\section*{Nitrogen pressure window for a nitride barrier on silicon: margin comments}

\paragraph{The result.}
A metal nitride $\mathrm{MN}$ lies on silicon at temperature $T$, in contact with nitrogen of partial pressure $p$. Two reactions compete for the pair:
\begin{equation}
\mathrm{MN}+2\,\mathrm{Si}=\mathrm{MSi_2}+\frac12\,\mathrm{N_2},
\label{silicidation}
\end{equation}
\begin{equation}
3\,\mathrm{Si}+2\,\mathrm{N_2}=\mathrm{Si_3N_4}.
\label{nitridation}
\end{equation}
Let $G_1$ be the standard Gibbs energy of reaction (\ref{silicidation}) per mole of $\mathrm{MN}$, and $G_f$ that of reaction (\ref{nitridation}) per mole of $\mathrm{Si_3N_4}$, both at $T$ and standard pressure $p_0$. The pair $\mathrm{MN}+\mathrm{Si}$ is stable against both reactions if and only if
\begin{equation}
\exp\left(-\frac{2G_1}{RT}\right)<\frac{p}{p_0}<\exp\left(\frac{G_f}{2RT}\right).
\label{window}
\end{equation}
Such a pressure exists if and only if $4G_1+G_f>0$.

\paragraph{On the premises.}
The derivation uses four premises.
\begin{enumerate}
\item The condensed phases are $\mathrm{MN}$, $\mathrm{Si}$, $\mathrm{MSi_2}$ and $\mathrm{Si_3N_4}$. Each is a pure solid of fixed composition.
\item The molar Gibbs energies of the solids, $g_{\mathrm{MN}}$, $g_{\mathrm{Si}}$, $g_{\mathrm{MS}}$ and $g_{\mathrm{SN}}$, depend on $T$ and keep their values at $p_0$. Interface and strain energies are left out of the model.
\item The gas is ideal. It forms a reservoir so large that exchange with the solids leaves $p$ unchanged. Any other component, such as argon, exchanges nothing with the solids.
\item Temperature and total pressure are fixed, so a spontaneous change lowers the total Gibbs energy of solids and reservoir.
\end{enumerate}
``Stable'' means that the pair is the unique minimum of this total energy among all states with the same amounts of metal and silicon. The word refers to energy and makes no statement about reaction rates.

\paragraph{On ``nitrogen of partial pressure $p$''.}
The pressure enters through the chemical potential of $\mathrm{N_2}$. For a pure gas at fixed temperature, $d\mu=V_m\,dp$, where $V_m$ is the molar volume. With $V_m=RT/p$ for the ideal gas, integration from $p_0$ to $p$ gives
\begin{equation}
\mu(p)=g_{\mathrm{N}}+\int_{p_0}^{p}\frac{RT}{p'}\,dp'
=g_{\mathrm{N}}+RT\ln\frac{p}{p_0},
\label{mu}
\end{equation}
where $g_{\mathrm{N}}$ is the molar Gibbs energy of $\mathrm{N_2}$ at $p_0$. In an ideal mixture each component has the chemical potential that it would have alone at its own partial pressure. Equation (\ref{mu}) therefore holds with argon present, and $p$ is then the partial pressure of nitrogen, not the total pressure.

\paragraph{On ``two reactions compete''.}
Two reactions suffice because the element balances leave two free amounts. Start with $a>0$ moles of $\mathrm{MN}$ and $b>0$ moles of $\mathrm{Si}$. Let a later state contain $x$ moles of $\mathrm{MSi_2}$ and $y$ moles of $\mathrm{Si_3N_4}$. The metal balance leaves $a-x$ moles of $\mathrm{MN}$. The silicon balance leaves $b-2x-3y$ moles of $\mathrm{Si}$. The solids held $a$ moles of nitrogen atoms at the start and hold $(a-x)+4y$ now, so the gas has gained
\begin{equation}
\Delta n=\frac{a-(a-x)-4y}{2}=\frac{x}{2}-2y
\label{gas}
\end{equation}
moles of $\mathrm{N_2}$. The pair $(x,y)$ thus fixes the whole state. Its range is
\begin{equation}
x\ge0,\qquad y\ge0,\qquad x\le a,\qquad 2x+3y\le b .
\label{range}
\end{equation}
The first two inequalities express that neither product is present at the start. Reactions (\ref{silicidation}) and (\ref{nitridation}) can therefore run forward from the initial state but not backward.

\paragraph{On ``standard Gibbs energy''.}
In terms of the molar energies, the two standard values are
\begin{equation}
G_1=g_{\mathrm{MS}}+\frac12 g_{\mathrm{N}}-g_{\mathrm{MN}}-2g_{\mathrm{Si}},
\qquad
G_f=g_{\mathrm{SN}}-3g_{\mathrm{Si}}-2g_{\mathrm{N}} .
\label{standard}
\end{equation}
The total energy changes by the amounts formed times their molar energies, minus the same for the amounts consumed. The reservoir contributes $\mu\,\Delta n$, since $\mu$ stays fixed. Hence
\begin{equation}
\Delta G=x\,(g_{\mathrm{MS}}-g_{\mathrm{MN}}-2g_{\mathrm{Si}})
+y\,(g_{\mathrm{SN}}-3g_{\mathrm{Si}})
+\left(\frac{x}{2}-2y\right)\mu(p).
\label{total}
\end{equation}
Inserting (\ref{mu}) and collecting terms with (\ref{standard}) gives
\begin{equation}
\Delta G=x\,A_M+y\,A_S,
\label{linear}
\end{equation}
\begin{equation}
A_M=G_1+\frac{RT}{2}\ln\frac{p}{p_0},
\qquad
A_S=G_f-2RT\ln\frac{p}{p_0}.
\label{driving}
\end{equation}
The signs of the logarithms differ because silicidation releases nitrogen and nitridation absorbs it. The sign of $G_1$ decides the first reaction at $p=p_0$, where the logarithm vanishes. At any other pressure the sign of $A_M$ decides.

\paragraph{On ``if and only if''.}
Suppose $A_M>0$ and $A_S>0$. Every state other than the initial one has $x>0$ or $y>0$, so (\ref{linear}) gives $\Delta G>0$. The initial pair is the unique minimum. No combination of the two reactions can evade the two separate tests, because the amounts $x$ and $y$ cannot be negative.

Suppose instead that $A_M<0$. Any state that still holds both $\mathrm{MN}$ and $\mathrm{Si}$ can be lowered by a small increase of $x$, so it is not a minimum. If $A_S<0$, a small increase of $y$ does the same. When either quantity is negative, the state of lowest energy therefore lacks $\mathrm{MN}$ or $\mathrm{Si}$.

If one quantity is zero and the other is not negative, the initial pair has the same energy as states that contain some product. It is then a minimum but not a unique one. This is why both inequalities in (\ref{window}) are strict.

\paragraph{On the factors 2 and $\frac12$ in the exponents.}
The condition $A_M>0$ reads
\begin{equation}
\frac{RT}{2}\ln\frac{p}{p_0}>-G_1
\quad\Longleftrightarrow\quad
\ln\frac{p}{p_0}>-\frac{2G_1}{RT}.
\label{lower}
\end{equation}
The condition $A_S>0$ reads
\begin{equation}
2RT\ln\frac{p}{p_0}<G_f
\quad\Longleftrightarrow\quad
\ln\frac{p}{p_0}<\frac{G_f}{2RT}.
\label{upper}
\end{equation}
The exponential function increases with its argument, so these are the two halves of (\ref{window}). Denote the limiting pressures by
\begin{equation}
P_M=p_0\exp\left(-\frac{2G_1}{RT}\right),
\qquad
P_S=p_0\exp\left(\frac{G_f}{2RT}\right).
\label{limits}
\end{equation}
Each exponent contains the reaction energy per mole of $\mathrm{N_2}$. Half a mole is released in (\ref{silicidation}), which gives $2G_1$. Two moles are absorbed in (\ref{nitridation}), which gives $G_f/2$. Multiplying a whole reaction by a positive number multiplies its energy and its amount of nitrogen alike, so the limiting pressure does not change. If the formation energy of the silicon nitride is stated as $\gamma$ per mole of silicon atoms, then $G_f=3\gamma$ and the upper exponent is $3\gamma/(2RT)$.

\paragraph{On obtaining $G_1$ from formation energies.}
Let $F_{\mathrm{MN}}$ and $F_{\mathrm{MS}}$ be the standard Gibbs energies of formation of $\mathrm{MN}$ and $\mathrm{MSi_2}$ from solid metal, solid silicon and $\mathrm{N_2}$ at $p_0$. With $g_{\mathrm{M}}$ for the metal,
\begin{equation}
F_{\mathrm{MN}}=g_{\mathrm{MN}}-g_{\mathrm{M}}-\frac12 g_{\mathrm{N}},
\qquad
F_{\mathrm{MS}}=g_{\mathrm{MS}}-g_{\mathrm{M}}-2g_{\mathrm{Si}} .
\label{formation}
\end{equation}
Subtraction removes $g_{\mathrm{M}}$ and gives $G_1=F_{\mathrm{MS}}-F_{\mathrm{MN}}$. A strongly bound nitride raises $G_1$ and lowers $P_M$. A strongly bound silicide does the opposite.

\paragraph{On ``such a pressure exists''.}
The two limits come from separate reactions, and nothing in their derivation puts $P_M$ below $P_S$. Their logarithmic distance is
\begin{equation}
\ln\frac{P_S}{P_M}=\frac{G_f}{2RT}+\frac{2G_1}{RT}
=\frac{4G_1+G_f}{2RT}.
\label{width}
\end{equation}
An interval between them in the required order exists if and only if $4G_1+G_f>0$. For $G_f<0$ this means
\begin{equation}
G_1>\frac{|G_f|}{4}.
\label{needed}
\end{equation}
A positive $G_1$ is then necessary but not sufficient.

The combination in (\ref{width}) is itself a reaction energy. Four times (\ref{silicidation}) plus (\ref{nitridation}) cancels the nitrogen gas:
\begin{equation}
4\,\mathrm{MN}+11\,\mathrm{Si}=4\,\mathrm{MSi_2}+\mathrm{Si_3N_4},
\qquad \Delta G^{\circ}=4G_1+G_f .
\label{exchange}
\end{equation}
The window is open if and only if this reaction between solids costs energy.

\paragraph{On limits in the wrong order.}
If $P_S<P_M$, the signs of (\ref{driving}) divide the pressure axis as follows.
\begin{center}
\begin{tabular}{lll}
Pressure & Signs & Reactions that lower the energy\\
\hline
$p<P_S$ & $A_M<0,\ A_S>0$ & silicidation\\
$P_S<p<P_M$ & $A_M<0,\ A_S<0$ & silicidation and nitridation\\
$p>P_M$ & $A_M>0,\ A_S<0$ & nitridation
\end{tabular}
\end{center}
A pressure between the two limits is then no remedy, since both reactions are favoured there. At $p=P_S$ and at $p=P_M$ one of the two quantities is zero and the other is negative, so the pair is unstable at these points too.

\paragraph{On a buried interface without gas.}
Suppose that the interface is sealed and that no nitrogen enters or leaves the solids. Then $\Delta n=0$, and (\ref{gas}) requires $x=4y$. Equation (\ref{linear}) becomes
\begin{equation}
\Delta G=y\,(4A_M+A_S)=y\,(4G_1+G_f),
\label{sealed}
\end{equation}
because the logarithms cancel. The sealed pair is stable if and only if $4G_1+G_f>0$. This is the condition for an open window, so the same inequality answers two questions: whether some nitrogen pressure can stabilise the pair, and whether the pair is stable without gas exchange.

\paragraph{On further phases.}
The first premise admits two product phases. Let a further pure solid $\mathrm{M}_i\mathrm{Si}_j\mathrm{N}_k$ be admitted. It forms by
\begin{equation}
i\,\mathrm{MN}+j\,\mathrm{Si}
=\mathrm{M}_i\mathrm{Si}_j\mathrm{N}_k+\frac{i-k}{2}\,\mathrm{N_2},
\label{general}
\end{equation}
with standard energy $G_{ijk}$. A negative coefficient of $\mathrm{N_2}$ means uptake. The phase adds to (\ref{linear}) its amount, which is not negative, times
\begin{equation}
A_{ijk}=G_{ijk}+\frac{i-k}{2}\,RT\ln\frac{p}{p_0}.
\label{generalA}
\end{equation}
The argument for two products carries over: the pair is stable if and only if every such quantity is positive. A phase with $i>k$ sets a lower limit on $p$, and one with $i<k$ sets an upper limit. A phase with $i=k$ sets the condition $G_{ijk}>0$ at every pressure. Each added phase adds a condition, so it can narrow or close the window but cannot widen it.

The pure metal, $i=1$ and $j=k=0$, is an example. Its standard energy is $-F_{\mathrm{MN}}$, so its lower limit is $P_D=p_0\exp(2F_{\mathrm{MN}}/RT)$. Comparison with (\ref{limits}) gives
\begin{equation}
\frac{P_M}{P_D}=\exp\left(-\frac{2F_{\mathrm{MS}}}{RT}\right).
\label{metal}
\end{equation}
For $F_{\mathrm{MS}}<0$ this ratio exceeds 1. Silicidation then sets the stricter limit, and the decomposition of the nitride into metal and gas adds no further restriction.

\paragraph{On the temperature in the exponents.}
The energies $G_1$ and $G_f$ depend on $T$ themselves, so differentiating the factor $1/T$ alone gives a wrong slope. The Gibbs--Helmholtz relation at fixed $p_0$ is $d(G/T)/dT=-H/T^2$, where $H$ is the standard reaction enthalpy. Applied to (\ref{limits}) it gives
\begin{equation}
\frac{d}{dT}\ln\frac{P_M}{p_0}=\frac{2H_1}{RT^2},
\qquad
\frac{d}{dT}\ln\frac{P_S}{p_0}=-\frac{H_f}{2RT^2}.
\label{slope}
\end{equation}
If $H_1>0$ and $H_f<0$, both limits rise on heating. Heating then raises both the pressure needed to prevent silicidation and the pressure below which nitridation is prevented. The difference of the two slopes is $-(4H_1+H_f)/(2RT^2)$, so the ratio $P_S/P_M$ falls on heating if $4H_1+H_f>0$.

\paragraph{A numerical illustration: a model of VN on Si.}
Take $\mathrm{M}=\mathrm{V}$, a temperature of 850 K and a standard pressure of 100 kPa. The reaction energies are assumed parameters of the model: $G_1$ is 25 kJ/mol and $G_f$ is −470 kJ/mol. The results below belong to this model.

Equation (\ref{limits}) gives $P_M$ = 84.6 Pa and $P_S$ = 3.62 × 10⁻¹⁰ Pa. The nitride resists silicidation above the first pressure, and silicon escapes nitridation below the second. The first exceeds the second by a factor of 2.34 × 10¹¹, so the limits stand in the wrong order and the window is closed.

A nitrogen pressure of 1 Pa lies between the limits. There (\ref{driving}) gives $A_M$ = −15.7 kJ/mol and $A_S$ = −307 kJ/mol. Both are negative, so silicidation and nitridation both lower the energy.

The solid-state reaction (\ref{exchange}) has a standard energy of −370 kJ per mole of $\mathrm{Si_3N_4}$ formed. It is negative, so sealing the interface does not stabilise the pair either. With the assumed $G_f$, condition (\ref{needed}) requires $G_1$ above 117.5 kJ/mol, which the assumed $G_1$ does not reach. In this model no nitrogen pressure makes VN and Si coexist at 850 K.

The lower limit $P_M$ is compared with the upper limit $P_S$ as $G_1$ varies, with $T$ = 850 K, $p_0$ = 100 kPa and $G_f$ = −470 kJ/mol held fixed. $P_M$ falls as $G_1$ grows and meets the constant $P_S$ at $G_1$ = 117.5 kJ/mol; only to the right of this crossing is there a stable window, between the two lines. At the assumed $G_1$ of 25 kJ/mol, $P_M$ still lies far above $P_S$.

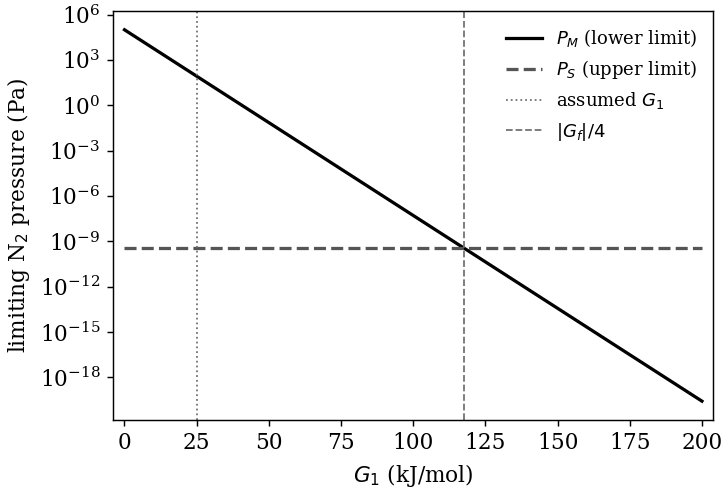

